# Cancellation of channel nonlinearity by a floating gate

## Statement

Let a field-effect transistor in its triode region obey the square law

$$I=\beta\left[(V_{GS}-V_T)V_{DS}-\tfrac12V_{DS}^2\right].\tag{1}$$

Let $M=(V_D+V_S)/2$ be the midpoint of the drain and source voltages. If the gate follows this midpoint with a constant offset, $V_G=M+V_c$, then

$$I=\beta\,(V_c-V_T)\,V_{DS}.\tag{2}$$

The channel is then a linear resistor of value $1/[\beta(V_c-V_T)]$. Its current contains no frequency that is absent from $V_{DS}$, so it has neither harmonics nor intermodulation products. Conversely, a channel that obeys (1) has a constant ratio $I/V_{DS}$ only if $V_G-M$ is constant.

If the gate follows imperfectly, let $r$ be the complex fraction of the midpoint swing that it fails to follow. For in-phase sinusoidal terminal voltages, the second harmonic of the channel current relative to its fundamental is

$$H_2=\frac{|r|\,\hat m}{2U},\qquad U=V_B-V_T,\tag{3}$$

where $\hat m$ is the peak swing of the midpoint and $V_B$ is the dc gate bias.

## Premises and conventions

1. The device is an n-channel transistor. $I$ is the channel current from drain to source, and $V_{GS}=V_G-V_S$, $V_{DS}=V_D-V_S$. All node voltages are referred to ground.
2. $\beta>0$ and $V_T$ are constants. In particular, $V_T$ does not vary with the source-to-body voltage.
3. The current follows the instantaneous terminal voltages according to (1).
4. Both channel ends stay in inversion: $V_G-V_S>V_T$ and $V_G-V_D>V_T$.
5. "Floating" means floating for the signal: the gate is connected to its dc bias $V_B$ through a resistor $R_G$, and the signal reaches it through capacitances.
6. Hats denote peak amplitudes. Phasors use the time factor $e^{j\omega t}$.

Write $v=V_{DS}$. The terminal voltages are then $V_D=M+v/2$ and $V_S=M-v/2$.

## Proof of the linear law

Insert $V_{GS}=V_G-M+v/2$ into (1):

$$I=\beta\left[\left(V_G-M+\frac v2-V_T\right)v-\frac{v^2}{2}\right].$$

The product of $v/2$ and $v$ is $v^2/2$, which cancels the last term. Hence, for any gate voltage,

$$I=\beta\,(V_G-M-V_T)\,v.\tag{4}$$

Setting $V_G-M=V_c$ gives (2).

For the converse, divide (4) by $v$ at an instant when $v\neq0$. The ratio is $\beta(V_G-M-V_T)$. Since $\beta$ and $V_T$ are constants, this ratio is constant in time only if $V_G-M$ is.

Equation (4) also covers both polarities of $v$. Exchanging drain and source leaves $M$ unchanged and reverses the signs of $v$ and $I$, so the same formula describes the device after the exchange.

The cancellation has a direct meaning in terms of the channel. Equation (1) is the integral

$$I=\beta\int_{V_S}^{V_D}(V_G-V_T-V)\,dV .\tag{5}$$

The integrand is linear in the local channel voltage $V$. The mean of a linear function over an interval is its value at the midpoint, so the integral is $(V_G-V_T-M)$ times the interval $v$. A gate that holds $V_G-M$ constant therefore holds the mean of the integrand over the channel voltage constant, although its values at the two ends, $V_c-V_T\pm v/2$, still vary with $v$.

**Range of the linear law.** With $V_G=M+V_c$, the overdrives at the two ends are $V_c-V_T\mp v/2$. Premise 4 therefore requires

$$|v|<2(V_c-V_T).$$

**Absence of harmonics.** Within this range $I(t)=g\,v(t)$ with constant $g=\beta(V_c-V_T)$. If $v$ is a sum of sinusoids, $I$ is the same sum multiplied by $g$, and no new frequency appears.

## How a resistor-fed gate follows the midpoint

Let equal, constant capacitances $C$ connect the gate to source and drain, and let a constant capacitance $C_p$ connect it to signal ground. The bias $V_B$ is a signal ground behind $R_G$. With phasors $v_g,v_s,v_d$, the current balance at the gate is

$$\frac{v_g}{R_G}+j\omega C_pv_g=j\omega C(v_s-v_g)+j\omega C(v_d-v_g).$$

The sum $v_s+v_d$ is twice the midpoint phasor $m$. Collecting the terms in $v_g$ gives

$$v_g=\kappa m,\qquad \kappa=\frac{2j\omega R_GC}{1+j\omega R_G(2C+C_p)}.\tag{6}$$

The fraction that is not followed is

$$r=1-\kappa=\frac{1+j\omega R_GC_p}{1+j\omega R_G(2C+C_p)}.\tag{7}$$

At $\omega=0$ this gives $r=1$, a fixed gate. Its squared magnitude is

$$|r|^2=\frac{1+(\omega R_GC_p)^2}{1+[\omega R_G(2C+C_p)]^2}.$$

This falls steadily with $\omega$, because the coefficient of $\omega^2$ in the denominator is larger than that in the numerator. As $\omega R_G$ grows without bound, $|r|$ tends to $C_p/(2C+C_p)$. Complete following thus requires both a large $\omega R_G C$ and a vanishing $C_p/C$.

## Second harmonic left by incomplete following

Let the terminal voltages be in phase and have no dc component:

$$M=\hat m\cos\omega t,\qquad v=\hat v\cos\omega t.$$

The capacitances carry no dc current in the steady state, so the mean gate voltage is $V_B$. With $r=|r|e^{j\varphi}$,

$$V_G-M=V_B-|r|\hat m\cos(\omega t+\varphi).$$

Equation (4) becomes

$$I=\beta\left[U-|r|\hat m\cos(\omega t+\varphi)\right]\hat v\cos\omega t .$$

The identity $2\cos a\cos b=\cos(a-b)+\cos(a+b)$ turns this into

$$I=\beta U\hat v\cos\omega t-\frac{\beta|r|\hat m\hat v}{2}\left[\cos\varphi+\cos(2\omega t+\varphi)\right].\tag{8}$$

The fundamental has amplitude $\beta U\hat v$ and the second harmonic has amplitude $\beta|r|\hat m\hat v/2$. Their ratio is (3). The same product also produces a dc current, the term in $\cos\varphi$.

The overdrives at the channel ends are $U-|r|\hat m\cos(\omega t+\varphi)\mp v/2$. A sufficient condition for premise 4 is therefore

$$U>\frac{\hat v}{2}+|r|\hat m .\tag{9}$$

## Which part of the result depends on the square law

Replace the linear integrand in (5) by a smooth function $q(V_G-V)$. With $V=M+s$ and $V_G=M+V_c$,

$$I=\int_{-v/2}^{v/2}q(V_c-s)\,ds .$$

Expand $q$ about $V_c$. Odd powers of $s$ integrate to zero over the symmetric interval. The first two surviving terms are

$$I=q(V_c)\,v+\frac{q''(V_c)}{24}\,v^3+\dots\tag{10}$$

All even powers of $v$ vanish for any such $q$. The cubic term vanishes when $q''(V_c)=0$. The square law has $q(u)=\beta(u-V_T)$, whose second and higher derivatives are zero, so (2) contains no higher terms at all.

## Application to a pi attenuator

The attenuator has a shunt resistance $R_p$ at each port and a series resistance $R_s$ between the ports. Source and load resistances are both $Z_0$. Let $K=\hat V_1/\hat V_2$ be the ratio of input to output voltage, with $K>1$. The output node and the condition of a matched input give

$$R_s\left(\frac1{R_p}+\frac1{Z_0}\right)=K-1,\qquad \frac1{Z_0}=\frac1{R_p}+\frac{1-1/K}{R_s}.$$

Multiplying the second equation by $R_s$ gives $R_s(1/Z_0-1/R_p)=(K-1)/K$. Dividing the first equation by this result yields

$$\frac{1+Z_0/R_p}{1-Z_0/R_p}=K .$$

Solving for $R_p$ and then for $R_s$,

$$R_p=Z_0\frac{K+1}{K-1},\qquad R_s=Z_0\frac{K^2-1}{2K}.\tag{11}$$

Each resistance is made from a transistor that obeys (1), with $\beta=1/(RU)$. These port equations include the channel currents and omit the capacitive gate currents. If every gate follows its own midpoint, (2) makes all three arms linear, and the attenuation does not depend on signal amplitude within the range of the linear law.

The midpoint swings of the arms differ:

- Input shunt arm, source grounded: $\hat m=\hat V_1/2$.
- Series arm, drain at the input and source at the output: $\hat m=(\hat V_1+\hat V_2)/2$.
- Output shunt arm, source grounded: $\hat m=\hat V_2/2$.

## Numerical illustration

Consider a model CMOS attenuator with $Z_0=$ 50 Ω, set to 6 dB at 2 GHz. The source has an available power of 1 mW. The gate bias is 1.2 V and the assumed threshold voltage is 0.4 V, so $U=$ 0.800 V.

**Resistances.** The voltage ratio is $K=10^{A/20}=$ 2.00, where $A$ is the attenuation in decibels. Equation (11) gives $R_p=$ 150 Ω and $R_s=$ 37.4 Ω. The required transistor coefficients are 8.31 mA/V² for each shunt arm and 33.5 mA/V² for the series arm.

**Voltages.** At a matched input, $P=\hat V_1^2/(2Z_0)$. Hence $\hat V_1=\sqrt{2PZ_0}=$ 0.316 V and $\hat V_2=\hat V_1/K=$ 0.158 V.

**Gate network.** For a shunt transistor, the assumed values are $C=$ 50 fF, $C_p=$ 5 fF and $R_G=$ 20000 Ω. Equation (7) gives $|r|=$ 0.0608. In the series arm, both capacitances are assumed to be larger by the factor $R_p/R_s$ and $R_G$ smaller by the same factor. The products in (7) are then unchanged, and so is $r$.

The table compares the channel currents for the same imposed sinusoidal terminal voltages. The fixed gate has $r=1$, the resistor-fed gate has the value above, and the ideal following gate has $r=0$. The entries are $H_2$ from (3).

| Arm | $\hat m$ (V) | Fixed gate | Resistor-fed gate | Ideal gate |
|---|---|---|---|---|
| Input shunt | 0.158 | 0.0988 | 0.00601 | 0 |
| Series | 0.237 | 0.148 | 0.00902 | 0 |
| Output shunt | 0.0792 | 0.0495 | 0.00301 | 0 |

For the series arm, the fixed gate gives −16.6 dB relative to the fundamental, and the resistor-fed gate gives −40.9 dB. The change is $20\log_{10}|r|=$ −24.3 dB, the same in all three arms.

The plot below shows $H_2$ of the series arm against frequency, with the terminal voltages, the bias and the product $R_GC$ held at their values above. At low frequency both resistor-fed curves lie at the fixed-gate value. As the frequency rises, the curve for the assumed $C_p$ levels off towards $C_p/(2C+C_p)=$ 0.0476 of that value, while the curve for $C_p=0$ keeps falling.

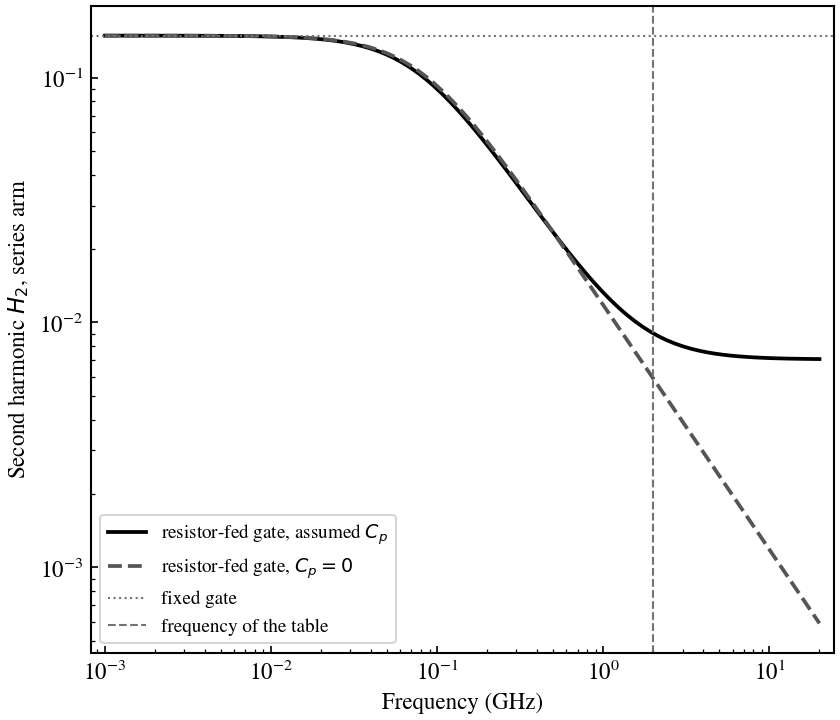

**Check of the operating region.** For the fixed gate, the right side of (9) is $\hat V_1$ in the input shunt and series arms and $\hat V_2$ in the output shunt arm. Both are below $U$. Smaller values of $|r|$ reduce the right side, so the inversion condition holds for every entry in the table.